## Growth per cycle falls with a longer water purge: can I get the OH recombination constant from it?

I am working on an exercise about atomic layer deposition of alumina from trimethylaluminium (TMA) and water at 300 °C. Both pulses are saturating. The purge between the water pulse and the next TMA pulse is varied, and everything else is held fixed. The aluminium uptake $q$ per cycle is:

| Purge after water (s) | $q$ (Al atoms per nm²) |
|---:|---:|
| 1 | 3.61 |
| 20 | 2.93 |
| 50 | 2.46 |
| 100 | 2.17 |

These values were made for the exercise and rounded as data are. Each has an independent standard error of 0.01 per nm², rounding included. The areal calibration adds a scale error of 2 %, common to all four.

I suspect that surface OH groups pair up and leave as water during the purge. How do I find the initial OH coverage and the rate constant, and how far can I trust them? Could the loss be first order in OH instead?

---

## Answer

Three of the readings determine the model in closed form. The fourth, at 50 s, can then test the order of the reaction.

### The model

Let $c$ be the OH coverage, with the value $c_0$ after every water pulse. Two OH groups form one water molecule, which the purge removes. I define $k$ by the loss of OH groups,

$$\frac{dc}{dt}=-kc^2,$$

so the number of recombination events per area and time is $kc^2/2$. Separating variables gives $1/c-1/c_0=kt$, or

$$c(t)=\frac{c_0}{1+kc_0t}.$$

For the TMA pulse, assume that

- every remaining OH group reacts and removes one methyl group as methane;
- TMA can also bind at dehydroxylated sites, where it keeps its methyl groups on the surface;
- uptake stops when the methyl groups left on the surface reach a fixed, sterically limited coverage $m$.

Each TMA molecule brings three methyl groups. Of the $3q$ that arrive per area, $c$ leave as methane and $m$ stay, so $3q=c+m$ and

$$q(t)=\frac{m+c(t)}{3}.$$

The uptake lost to the purge is therefore

$$q(0)-q(t)=\frac{c_0}{3}\,\frac{kc_0t}{1+kc_0t}.$$

The factor three is the number of ligands per precursor molecule. The methyl limit $m$ cancels from the loss, but it remains in the uptake itself and has to be inferred too.

### Solving for the parameters

Write

$$q=B+Au,\qquad u=\frac{1}{1+\kappa t},$$

with $A=c_0/3$, $B=m/3$ and $\kappa=kc_0$. Let $t_1$, $t_2$ and $t_3$ be the purges of 1, 20 and 100 s, and let $q_i$ and $u_i$ be the values of $q$ and $u$ at $t_i$. Since

$$u_1-u_2=\kappa(t_2-t_1)u_1u_2,$$

and likewise for the second pair, the ratio of the two drops in uptake contains neither $A$ nor $B$:

$$\rho\equiv\frac{(q_1-q_2)(t_3-t_2)}{(q_2-q_3)(t_2-t_1)}=\frac{u_1}{u_3}=\frac{1+\kappa t_3}{1+\kappa t_1}.$$

Hence

$$\kappa=\frac{\rho-1}{t_3-\rho t_1},\qquad A=\frac{q_1-q_2}{u_1-u_2},\qquad B=q_1-Au_1.$$

A positive $\kappa$ requires $1<\rho<t_3/t_1$. The data give $\rho=$ 3.77, which lies in this range. They then yield $\kappa=$ 0.0288 s⁻¹, $A=$ 2.02 nm⁻² and $B=$ 1.65 nm⁻². The physical parameters follow from $A=c_0/3$, $B=m/3$ and $\kappa=kc_0$.

### How the reading errors carry through

Let the readings change by small amounts $\varepsilon_i$. From $\kappa tu=1-u$,

$$\frac{\partial u}{\partial\kappa}=-tu^2=-\frac{u(1-u)}{\kappa}.$$

To first order, the fitted curve therefore changes by

$$\delta q=\delta B+u\left(\delta A-A\frac{\delta\kappa}{\kappa}\right)+u^2A\frac{\delta\kappa}{\kappa}.$$

Because $k=\kappa/c_0$ and $c_0$ is proportional to $A$, the bracket equals $-A\,\delta k/k$. So $\delta q$ is a quadratic in $u$, and its three coefficients are the errors in $B$, $k$ and $\kappa$, apart from known factors. This quadratic must pass through the three points $(u_i,\varepsilon_i)$. Lagrange interpolation gives it directly. With $j$ and $l$ the two indices other than $i$, define

$$d_i=\frac{1}{(u_i-u_j)(u_i-u_l)}.$$

Reading off the coefficients gives

$$\delta B=\sum_i d_iu_ju_l\,\varepsilon_i,\qquad \frac{\delta\kappa}{\kappa}=\frac1A\sum_i d_i\,\varepsilon_i,$$

$$\frac{\delta k}{k}=\frac1A\sum_i d_i(u_j+u_l)\,\varepsilon_i,\qquad \delta A=\sum_i d_i(1-u_j-u_l)\,\varepsilon_i.$$

For these data:

| $t_i$ (s) | $u_i$ | $d_i$ |
|---:|---:|---:|
| 1 | 0.972 | 4.15 |
| 20 | 0.635 | −7.87 |
| 100 | 0.258 | 3.72 |

For independent errors of equal size $\sigma$, each standard error is $\sigma$ times the root of the sum of the squared coefficients. For example,

$$\frac{\sigma_k}{k}=\frac{\sigma}{A}\sqrt{\sum_i d_i^2(u_j+u_l)^2}.$$

This gives 5.9 % for $k$. Combining the errors of $\kappa$ and $c_0$ as if they were independent would give 5.0 %, which is too small: both come from the same readings, and their errors are correlated.

### Adding the calibration error

Multiply all uptakes by a common factor $f$. Then $\rho$ and $\kappa$ do not change, $c_0$ and $m$ are multiplied by $f$, and $k$ is divided by $f$. A small relative scale error therefore enters $c_0$, $m$ and $k$ with its full relative size, and adds in quadrature to their reading errors:

| Parameter | Value | Error from readings | Error with calibration |
|---|---:|---:|---:|
| $c_0$ (nm⁻²) | 6.05 | 0.09 | 0.15 |
| $m$ (nm⁻²) | 4.95 | 0.09 | 0.14 |
| $k$ (nm² s⁻¹) | 0.00475 | 0.00028 | 0.00030 |
| $\kappa=kc_0$ (s⁻¹) | 0.0288 | 0.0014 | 0.0014 |

The loss after 100 s is $A(1-u_3)=$ 1.50 Al atoms per nm², or 41 % of the uptake extrapolated to zero purge. The OH coverage left at that time is 1.56 nm⁻², less than the measured Al uptake. Some TMA must then bind without consuming an OH group, which is why the model needs the second assumption about the TMA pulse.

### Is it second order?

Now use the reading at 50 s, with $u_*=1/(1+\kappa t_*)$. The second-order model predicts $q_*=B+Au_*=$ 2.477 nm⁻². The same quadratic gives the error of this prediction as $\sum_i w_i\varepsilon_i$, with

$$w_i=d_i(u_*-u_j)(u_*-u_l).$$

The fourth reading has its own independent error, so the difference between reading and prediction has the standard error $\sigma\sqrt{1+\sum_i w_i^2}$.

For comparison, take first-order loss, $dc/dt=-\lambda c$, with the same methyl balance. Then $q=B'+A'e^{-\lambda t}$, and the first three readings fix $\lambda$ through

$$\frac{q_1-q_2}{q_2-q_3}=\frac{e^{-\lambda t_1}-e^{-\lambda t_2}}{e^{-\lambda t_2}-e^{-\lambda t_3}}.$$

The numerical root is $\lambda=$ 0.0316 s⁻¹. Small parameter changes now alter the curve by a combination of $1$, $e^{-\lambda t}$ and $te^{-\lambda t}$. Matching this combination to the three $\varepsilon_i$ gives the new weights $w_i$.

| Order | Predicted $q_*$ (nm⁻²) | Reading minus prediction (nm⁻²) | Standard error (nm⁻²) | Ratio of their sizes |
|---|---:|---:|---:|---:|
| Second | 2.477 | -0.017 | 0.013 | 1.3 |
| First | 2.424 | 0.036 | 0.014 | 2.6 |

If the errors are normally distributed, a deviation at least this large has probability 0.19 under the second-order model and 0.0095 under the first-order model. With a threshold of two standard errors, the data accept second order and reject first order.

The test reading at 50 s lies between the two model curves, closer to the second-order one. The curves show the uptake $q$ against the purge time at 300 °C, with the parameters of each model fixed by the readings at 1, 20 and 100 s, where the curves meet.

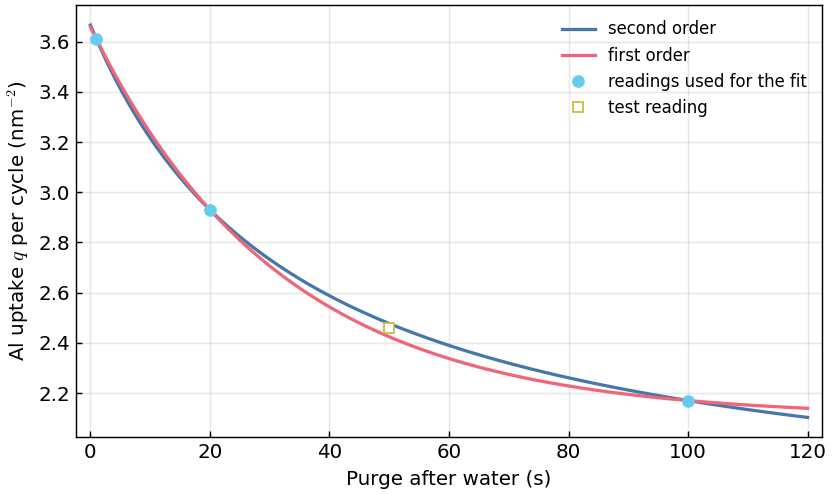

### What if the purge clock starts late?

Suppose recombination has already run for a fixed time $\tau$ when the purge clock reads zero. Then

$$\frac{A}{1+\kappa(t+\tau)}=\frac{A'}{1+\kappa't},\qquad A'=\frac{A}{1+\kappa\tau},\qquad \kappa'=\frac{\kappa}{1+\kappa\tau}.$$

The ratio $\kappa'/A'$ equals $\kappa/A$, so the inferred $k$ is unchanged, and so is $m$. The fitted $c_0$ is then the OH coverage at the clock's zero, not at the true start of recombination.

**So, within this model:** $k=$ 0.00475 ± 0.00030 nm² s⁻¹ and $c_0=$ 6.05 ± 0.15 OH groups per nm², calibration error included.